# Appendix A. Leakage quality factor of a solidly mounted resonator

## A.1 Premises and conventions

A solidly mounted resonator is a film whose thickness vibration is confined by a stack of quarter-wave layers, the mirror, lying on a substrate. A mirror of finite depth passes part of the wave into the substrate, so a free vibration decays even if no layer absorbs energy. The quality factor of this decay is derived here from the complex eigenfrequency of the stack, and its leading term is then recovered from a balance of stored and radiated energy. The premises are the following.

1. **Geometry.** The layers are flat, homogeneous and laterally unbounded, and the coordinate $z$ points down into the substrate. The motion is a longitudinal plane wave along $z$, which is taken to be a pure-mode direction of every layer. Energies and powers are per unit area.
2. **Materials.** Each medium is linear and lossless, with a density $\rho$ and a longitudinal stiffness $C$ that do not depend on frequency. Its sound speed is $c=\sqrt{C/\rho}$ and its acoustic impedance is $Z=\rho c=\sqrt{\rho C}$.
3. **Electrodes.** The piezoelectric film carries open-circuited electrodes of zero thickness and mass, so its electric displacement $D$ vanishes. With stress $\sigma$, strain $S$ and field $\mathcal E$, the constitutive laws are $\sigma=C^{E}S-e_{33}\mathcal E$ and $D=e_{33}S+\varepsilon^{S}\mathcal E$. Setting $D=0$ gives $\sigma=(C^{E}+e_{33}^2/\varepsilon^{S})S$. The film therefore acts as an elastic layer with this stiffened constant, from which its impedance $Z_0$ is formed.
4. **Boundaries.** The top surface is free of stress. Stress and particle velocity are continuous at every interface. The substrate is a half-space of impedance $Z_{\rm sub}$ that carries a downward wave and no upward wave.
5. **Tuning.** At the angular frequency $\omega_0$ the film is half a wavelength thick and each mirror layer a quarter of a wavelength. The mirror consists of $N$ identical pairs. In each pair the upper layer has the low impedance $Z_L$ and the lower layer the high impedance $Z_H$, so that a low-impedance layer touches the film and $q=Z_L/Z_H<1$.
6. **Good mirror.** Expansions are made for large $N$ at fixed $Z_0$, $Z_L$, $Z_H$ and $Z_{\rm sub}$, with $q^{2N}$ as the small parameter. The constants implied by the symbol $O(\cdot)$ may depend on the four impedances but not on $N$.

Fields are the real parts of complex peak amplitudes multiplied by $e^{i\omega t}$. A free vibration has a complex frequency $\omega=\omega'+i\omega''$ with $\omega''>0$, so its amplitude falls as $e^{-\omega''t}$ and its energy as $e^{-2\omega''t}$. The quality factor is defined by

$$Q=\frac{\omega'}{2\omega''}. \tag{A1}$$

## A.2 One layer and the resonance condition

Let $v$ be the particle velocity and $p=-\sigma$ the compressive stress. Newton's law and the time derivative of Hooke's law read

$$i\omega\rho\,v=-\frac{dp}{dz},\qquad i\omega\,p=-C\,\frac{dv}{dz}. \tag{A2}$$

With $k=\omega/c$, their general solution in one layer is the sum of a downward wave of amplitude $a$ and an upward wave of amplitude $b$:

$$v=a\,e^{-ikz}+b\,e^{ikz},\qquad p=Z\left(a\,e^{-ikz}-b\,e^{ikz}\right). \tag{A3}$$

Place the origin at the bottom of a layer of thickness $d$, where the fields are $p_{\rm b}$ and $v_{\rm b}$. Then $a=(v_{\rm b}+p_{\rm b}/Z)/2$ and $b=(v_{\rm b}-p_{\rm b}/Z)/2$. Evaluating (A3) at the top, $z=-d$, gives

$$\begin{pmatrix}p_{\rm t}\\ v_{\rm t}\end{pmatrix}=M\begin{pmatrix}p_{\rm b}\\ v_{\rm b}\end{pmatrix},\qquad M=\begin{pmatrix}\cos\theta & iZ\sin\theta\\ (i/Z)\sin\theta & \cos\theta\end{pmatrix}, \tag{A4}$$

where $\theta=\omega d/c$ is the phase thickness. Since $p$ and $v$ are continuous, the matrix of a stack is the product of the matrices of its layers, written from top to bottom.

Define the input impedance at any plane as $W=p/v$, and let $W_n$ be its value on top of $n$ pairs counted upward from the substrate. In the substrate $b=0$, so $W_0=Z_{\rm sub}$. The film, of phase thickness $\theta_0$, rests on the impedance $W_N$. The first row of (A4) gives the stress at its top as $(W_N\cos\theta_0+iZ_0\sin\theta_0)\,v_{\rm b}$. This stress must vanish, and near $\omega_0$, where $\cos\theta_0\neq0$, the resonance condition is

$$W_N(\omega)+iZ_0\tan\theta_0=0. \tag{A5}$$

## A.3 The recursion for the mirror

Measure the departure from the tuning frequency by

$$\delta=\frac{\pi}{2}\,\frac{\omega-\omega_0}{\omega_0},\qquad \tau=\tan\delta, \tag{A6}$$

both of which may be complex. Phase thicknesses are proportional to $\omega$, so premise 5 gives $\theta=\pi/2+\delta$ for each mirror layer and $\theta_0=\pi+2\delta$ for the film. For a mirror layer $\cos\theta=-\sin\delta$ and $\sin\theta=\cos\delta$, and (A4) becomes

$$M=\cos\delta\begin{pmatrix}-\tau & iZ\\ i/Z & -\tau\end{pmatrix}.$$

Multiplying the matrix of the low-impedance layer by that of the high-impedance layer, and using $Z_L=qZ_H$, gives the matrix of a pair:

$$M_LM_H=-\frac{\cos^2\delta}{q}\begin{pmatrix}q(q-\tau^2) & i\tau(1+q)Z_L\\ i\tau(1+q)/Z_H & 1-q\tau^2\end{pmatrix}. \tag{A7}$$

The prefactor cancels in the ratio $p/v$. Each added pair therefore transforms the input impedance according to

$$W_{n+1}=\frac{q(q-\tau^2)\,W_n+i\tau(1+q)Z_L}{1-q\tau^2+i\tau(1+q)\,W_n/Z_H}. \tag{A8}$$

## A.4 Expansion about the tuning frequency

**A bound independent of the number of pairs.** An expansion of $W_N$ in $\tau$ can be combined with the limit of large $N$ if its remainder is bounded independently of $N$. To obtain such a bound, set $B=2Z_{\rm sub}$. At $\tau=0$ the denominator of (A8) equals 1, and the map sends the disc $|W|\le B$ into the smaller disc $|W|\le q^2B$. By continuity there is a radius $r$, with $0<r<1$, such that for $|\tau|\le r$ the denominator does not vanish and the disc $|W|\le B$ is still mapped into itself. This radius does not depend on $n$, because the map is the same for every pair.

The starting value $W_0$ lies in the disc. By induction every $W_n$ is analytic in $\tau$ and bounded by $B$ for $|\tau|\le r$. Cauchy's estimate then bounds the coefficient of $\tau^m$ by $B/r^m$, and for $|\tau|\le r/2$ the terms beyond second order sum to at most $2B|\tau|^3/r^3$. Hence

$$W_n=R_n+i\tau X_n+\tau^2Y_n+O(\tau^3), \tag{A9}$$

with a remainder that is uniform in $n$, and with $R_0=Z_{\rm sub}$ and $X_0=Y_0=0$.

**Zeroth order.** Insert (A9) into (A8), multiply by the denominator and compare powers of $\tau$. The constant terms give $R_{n+1}=q^2R_n$. At the tuning frequency the mirror thus presents the real impedance

$$R\equiv R_N=Z_{\rm sub}\,q^{2N}. \tag{A10}$$

**First order.** The terms linear in $\tau$ give

$$X_{n+1}=q^2X_n+(1+q)\left(Z_L-\frac{q^2R_n^2}{Z_H}\right). \tag{A11}$$

The source term added in the step from $n$ to $n+1$ is multiplied by $q^2$ in each of the $N-1-n$ later steps. With $R_n=Z_{\rm sub}q^{2n}$, this means that

$$X_N=(1+q)\sum_{n=0}^{N-1}q^{2(N-1-n)}\left(Z_L-\frac{Z_{\rm sub}^2\,q^{4n+2}}{Z_H}\right).$$

Both parts are geometric series, each proportional to $(1-q^{2N})/(1-q^2)$. Their sum is

$$X_N=\frac{1-q^{2N}}{1-q}\left(Z_L-\frac{R\,Z_{\rm sub}}{Z_H}\right). \tag{A12}$$

As $N$ grows, the resistance $R$ tends to zero, whereas the reactance slope $X_N$ tends to the positive limit $X_\infty=Z_L/(1-q)$.

**Second order.** The terms in $\tau^2$ give

$$Y_{n+1}=q^2Y_n+R_n\left[\frac{1+q}{Z_H}\left(X_{n+1}+q^2X_n\right)-q(1-q^2)\right]. \tag{A13}$$

The square bracket is bounded, because the $X_n$ are bounded by (A12). Dividing (A13) by $R_{n+1}=q^2R_n$ shows that the ratio $Y_n/R_n$ changes by a bounded amount in each step. It follows that $Y_N=O(Nq^{2N})$.

## A.5 The complex eigenfrequency

Substitute $\tau=is$. The recursion (A8) then has real coefficients:

$$W_{n+1}=\frac{q(q+s^2)\,W_n-s(1+q)Z_L}{1+qs^2-s(1+q)\,W_n/Z_H}. \tag{A14}$$

For the film, $\tan\theta_0=\tan2\delta=2\tau/(1-\tau^2)=2is/(1+s^2)$. The resonance condition (A5) becomes

$$F(s)\equiv W_N-\frac{2Z_0\,s}{1+s^2}=0. \tag{A15}$$

**Existence of the root.** By (A9), $F(s)=R-(2Z_0+X_N)s+g(s)$, where $g(s)=O(s^2)$ uniformly in $N$. Choose a radius $s_1\le r/2$, independent of $N$, such that $|g(s)|\le Z_0|s|$ for $|s|\le s_1$. Take $N$ large enough that $R<Z_0s_1$ and $X_N>0$. On the circle $|s|=s_1$ the linear term then exceeds $|R+g|$ in modulus, and by Rouché's theorem $F$ has a single zero inside the circle.

Since $F$ is real for real $s$, its non-real zeros occur in conjugate pairs, so this single zero is real. It satisfies $(2Z_0+X_N)s-g(s)=R$. The left side is not positive for $s\le0$ and is at least $Z_0s$ for $s>0$. The root therefore obeys $0<s\le R/Z_0$, so that $s=O(q^{2N})$.

**Frequency and quality factor.** From $\tan\delta=is$ it follows that $\delta=i\,\mathrm{artanh}\,s$. Equation (A6) and the definition (A1) then give

$$\omega=\omega_0\left(1+\frac{2i}{\pi}\,\mathrm{artanh}\,s\right),\qquad Q=\frac{\pi}{4\,\mathrm{artanh}\,s}. \tag{A16}$$

The real part of the frequency is $\omega_0$: in the tuned stack, leakage damps this mode without shifting it.

**Expansion of the root.** Written to second order, (A15) reads

$$R-(2Z_0+X_N)\,s-Y_Ns^2+O(s^3)=0.$$

The last two terms together are $O(Nq^{6N})$, which is $O(Nq^{4N})$ relative to $R$. Consequently

$$s=\frac{R}{2Z_0+X_N}\left[1+O(Nq^{4N})\right].$$

Because $\mathrm{artanh}\,s=s\,[1+O(s^2)]$, equation (A16) yields

$$Q=\frac{\pi\,(2Z_0+X_N)}{4R}+O(Nq^{2N}). \tag{A17}$$

To separate the orders in (A17), put $q^{2N}=R/Z_{\rm sub}$ in (A12) and multiply out:

$$X_N=\frac{1}{1-q}\left[Z_L-R\left(\frac{Z_L}{Z_{\rm sub}}+\frac{Z_{\rm sub}}{Z_H}\right)+\frac{R^2}{Z_H}\right].$$

The first term contributes to $Q$ in proportion to $1/R$, the second contributes a constant, and the third falls within the remainder. The result is

$$Q=Q_{\rm leak}-\Delta Q+O(Nq^{2N}), \tag{A18}$$

with the leading term

$$\boxed{\;Q_{\rm leak}=\frac{\pi Z_0}{2R}\left[1+\frac{Z_L}{2Z_0(1-q)}\right],\qquad R=Z_{\rm sub}\,q^{2N},\qquad q=\frac{Z_L}{Z_H}\;} \tag{A19}$$

and an offset that does not depend on $N$,

$$\Delta Q=\frac{\pi}{4(1-q)}\left(\frac{Z_L}{Z_{\rm sub}}+\frac{Z_{\rm sub}}{Z_H}\right). \tag{A20}$$

To leading order, the relative error of (A19) is therefore

$$\frac{\Delta Q}{Q_{\rm leak}}=\frac{R}{2Z_0(1-q)+Z_L}\left(\frac{Z_L}{Z_{\rm sub}}+\frac{Z_{\rm sub}}{Z_H}\right). \tag{A21}$$

At fixed impedances this is proportional to $R/Z_0$. Equation (A19) thus holds under premises 1 to 5 in the limit of premise 6, in which $q^{2N}\ll1$ and $R\ll Z_0$.

## A.6 Stored energy and radiated power

Since the energy $E$ of a free vibration decays at the rate $2\omega''$, definition (A1) is equivalent to $Q=\omega'E/P$, where $P$ is the power lost. Evaluating $E$ and $P$ to leading order identifies the two terms in the bracket of (A19).

**Energy of a layer.** At a real frequency the cycle-averaged energy density, kinetic plus elastic, is

$$w=\frac{\rho|v|^2}{4}+\frac{|p|^2}{4C}=\frac{\rho}{4}\left(|v|^2+\frac{|p|^2}{Z^2}\right).$$

Inserting (A3) cancels the cross terms and leaves $w=\rho(|a|^2+|b|^2)/2$, which is constant through the layer. With $\rho d=Z\theta/\omega$, the energy of the layer is

$$E=\frac{\theta}{4\omega}\left(Z|v|^2+\frac{|p|^2}{Z}\right), \tag{A22}$$

where $p$ and $v$ may be taken at either face.

**The film.** For $N\to\infty$ the root $s$ tends to zero, and the mode becomes an undamped standing wave at $\omega_0$. Let $v_0$ be its velocity amplitude at the free surface, where $p=0$. With $\theta_0=\pi$, equation (A22) gives

$$E_{\rm film}=\frac{\pi Z_0|v_0|^2}{4\omega_0}. \tag{A23}$$

The matrix (A4) of the film is then minus the unit matrix, so the top of the mirror has $p=0$ and $v=-v_0$.

**The mirror.** At $\tau=0$ the pair matrix (A7) is diagonal, with entries $-q$ and $-1/q$. Passing down through a pair therefore multiplies the velocity by $-q$ and keeps a vanishing stress at zero. Number the pairs $j=1,2,\dots$ downward from the film. The top of the low-impedance layer of pair $j$ has $p=0$ and $|v|=q^{j-1}|v_0|$, and the bottom of its high-impedance layer has $p=0$ and $|v|=q^{j}|v_0|$. With $\theta=\pi/2$, equation (A22) gives

$$E_{L,j}=\frac{\pi Z_L\,q^{2j-2}|v_0|^2}{8\omega_0},\qquad E_{H,j}=\frac{\pi Z_H\,q^{2j}|v_0|^2}{8\omega_0}=q\,E_{L,j}.$$

Each layer holds $q$ times the energy of the layer above it. Summing the geometric series over all layers,

$$E_{\rm mirror}=\frac{\pi Z_L|v_0|^2}{8\omega_0(1-q)}=\frac{\pi X_\infty|v_0|^2}{8\omega_0}. \tag{A24}$$

The limiting reactance slope of Section A.4 is thus a measure of the energy stored in the mirror. The ratio of the two stored energies is

$$\eta=\frac{E_{\rm mirror}}{E_{\rm film}}=\frac{Z_L}{2Z_0(1-q)}. \tag{A25}$$

**The radiated power.** Now end the mirror after $N$ pairs. Because the pair matrix at $\omega_0$ is diagonal, the velocity ratio across a pair does not depend on the load beneath it. The substrate surface therefore moves with the amplitude $q^N|v_0|$. The cycle-averaged power flux is $\tfrac12\mathrm{Re}(pv^*)$, and $p=Z_{\rm sub}v$ in the substrate, so

$$P=\tfrac12Z_{\rm sub}\,q^{2N}|v_0|^2=\tfrac12R\,|v_0|^2. \tag{A26}$$

Combining (A23) to (A26) gives

$$\frac{\omega_0(E_{\rm film}+E_{\rm mirror})}{P}=Q_{\rm film}\,(1+\eta),\qquad Q_{\rm film}=\frac{\pi Z_0}{2R}, \tag{A27}$$

which is the leading term (A19) of the eigenfrequency calculation.

## A.7 Consequences

The factor $Q_{\rm film}$ counts the energy of the film alone and treats the mirror as a pure resistance $R$. At a given surface amplitude, the mirror adds stored energy without changing the radiated power (A26), and so raises the quality factor by the factor $1+\eta$. The mirror holds the fraction $\eta/(1+\eta)$ of the total energy, and $Q_{\rm film}$ falls short of $Q_{\rm leak}$ by this same fraction.

The ratio $\eta$ does not depend on $N$, so adding pairs does not remove the correction. Raising the impedance contrast at fixed $Z_L$ does not remove it either, since $\eta$ tends to $Z_L/(2Z_0)$ as $q\to0$. This limit is the energy of the first low-impedance layer relative to that of the film. By (A24), that layer holds the fraction $1-q$ of the mirror energy.

Each added pair multiplies $Q_{\rm leak}$ by $q^{-2}$. Solving (A19) for $N$ shows that $Q_{\rm leak}$ reaches a prescribed value $Q_*$ when

$$N\ge\frac{1}{2\ln(1/q)}\,\ln\frac{2Z_{\rm sub}\,Q_*}{\pi Z_0(1+\eta)}. \tag{A28}$$

## A.8 Numerical illustration

Consider a model stack patterned on an aluminium nitride film on pairs of silicon dioxide and molybdenum, carried by a silicon substrate and tuned to $f_0=\omega_0/2\pi=$ 2 GHz. The metal and the substrate are treated as cubic crystals with a cube axis along $z$, so that their longitudinal stiffness is $C_{11}$. The compiled values are 463.7 GPa for molybdenum (room temperature, listed by Blaschke) and 165.64 GPa for silicon (listed by Oses, 2018).

All four densities, the stiffened constant of the nitride film and the stiffness of the oxide are assumed, round parameters. The results below are therefore those of the model. The thicknesses follow from premise 5 as $c/(2f_0)$ for the film and $c/(4f_0)$ for the mirror layers.

| Medium | $\rho$ (kg/m³), assumed | $C$ (GPa) | $Z$ (kg m⁻² s⁻¹) | Thickness (nm) |
|---|---|---|---|---|
| Nitride film | 3300 | 400, assumed | 3.63 × 10⁷ | 2752 |
| Oxide layer | 2200 | 80, assumed | 1.33 × 10⁷ | 754 |
| Metal layer | 10000 | 463.7, compiled | 6.81 × 10⁷ | 851 |
| Substrate | 2300 | 165.64, compiled | 1.95 × 10⁷ | half-space |

These impedances give $q=$ 0.195 and, from (A25), $\eta=$ 0.227. The mirror holds 18.5 % of the stored energy, and 80.5 % of that part lies in the first oxide layer. Each added pair multiplies $Q_{\rm leak}$ by 26.3. The offset (A20) is $\Delta Q=$ 0.943.

The next table compares $Q_{\rm film}$ from (A27) and $Q_{\rm leak}$ from (A19) with the value $Q$ obtained by solving (A14) and (A15) numerically, without expansion, and inserting the root in (A16).

| $N$ | $R/Z_0$ | $Q_{\rm film}$ | $Q_{\rm leak}$ | $Q$ | $Q_{\rm leak}-Q$ |
|---|---|---|---|---|---|
| 1 | 0.0204 | 77.03 | 94.50 | 93.58 | 0.925 |
| 2 | 7.74 × 10⁻⁴ | 2030 | 2490 | 2489 | 0.941 |
| 3 | 2.94 × 10⁻⁵ | 5.347 × 10⁴ | 6.560 × 10⁴ | 6.560 × 10⁴ | 0.943 |
| 4 | 1.11 × 10⁻⁶ | 1.409 × 10⁶ | 1.728 × 10⁶ | 1.728 × 10⁶ | 0.943 |

The last column approaches $\Delta Q$, as (A18) requires. For three pairs the mirror resistance is $R=$ 1070 kg m⁻² s⁻¹, and the relative error (A21) is 1.4 × 10⁻⁵. The energy of the film alone would give a quality factor of 5.35 × 10⁴. With the energy stored in the mirror included, the leakage quality factor of the model resonator is $Q_{\rm leak}=$ 6.56 × 10⁴, which corresponds to an energy decay time $Q_{\rm leak}/\omega_0$ of 5.22 × 10⁻⁶ s.

The numerical values of $Q/Q_{\rm film}$ close in on the single curve $1+\eta$ as the high-impedance layer is made stiffer, and they do so sooner the more pairs the mirror has. The figure shows this for one, two and three pairs, with the stiffness $C_H$ of that layer varied around the molybdenum value of 463.7 GPa, the layer kept a quarter of a wavelength thick, and all densities and the other stiffnesses held fixed. The curve $1+\eta$ itself falls toward $1+Z_L/(2Z_0)=$ 1.18 rather than toward 1, so a higher contrast does not remove the correction for the energy stored in the mirror.

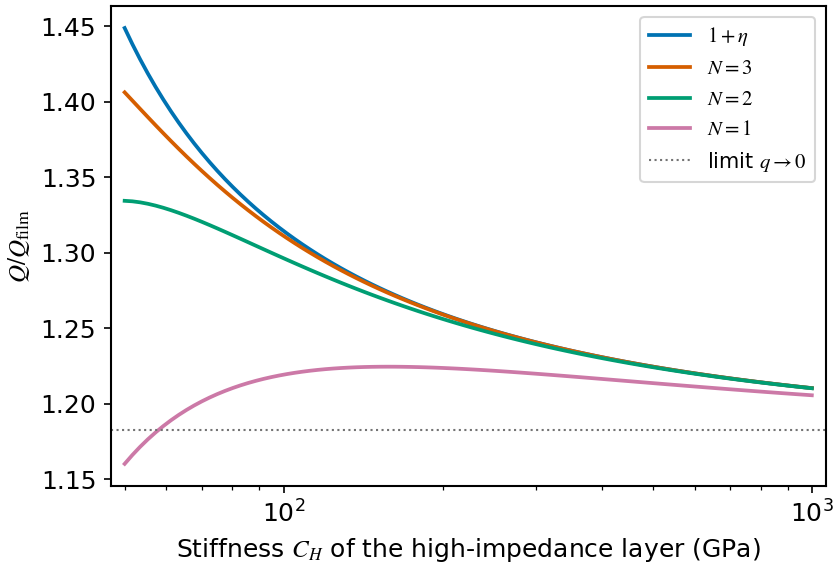

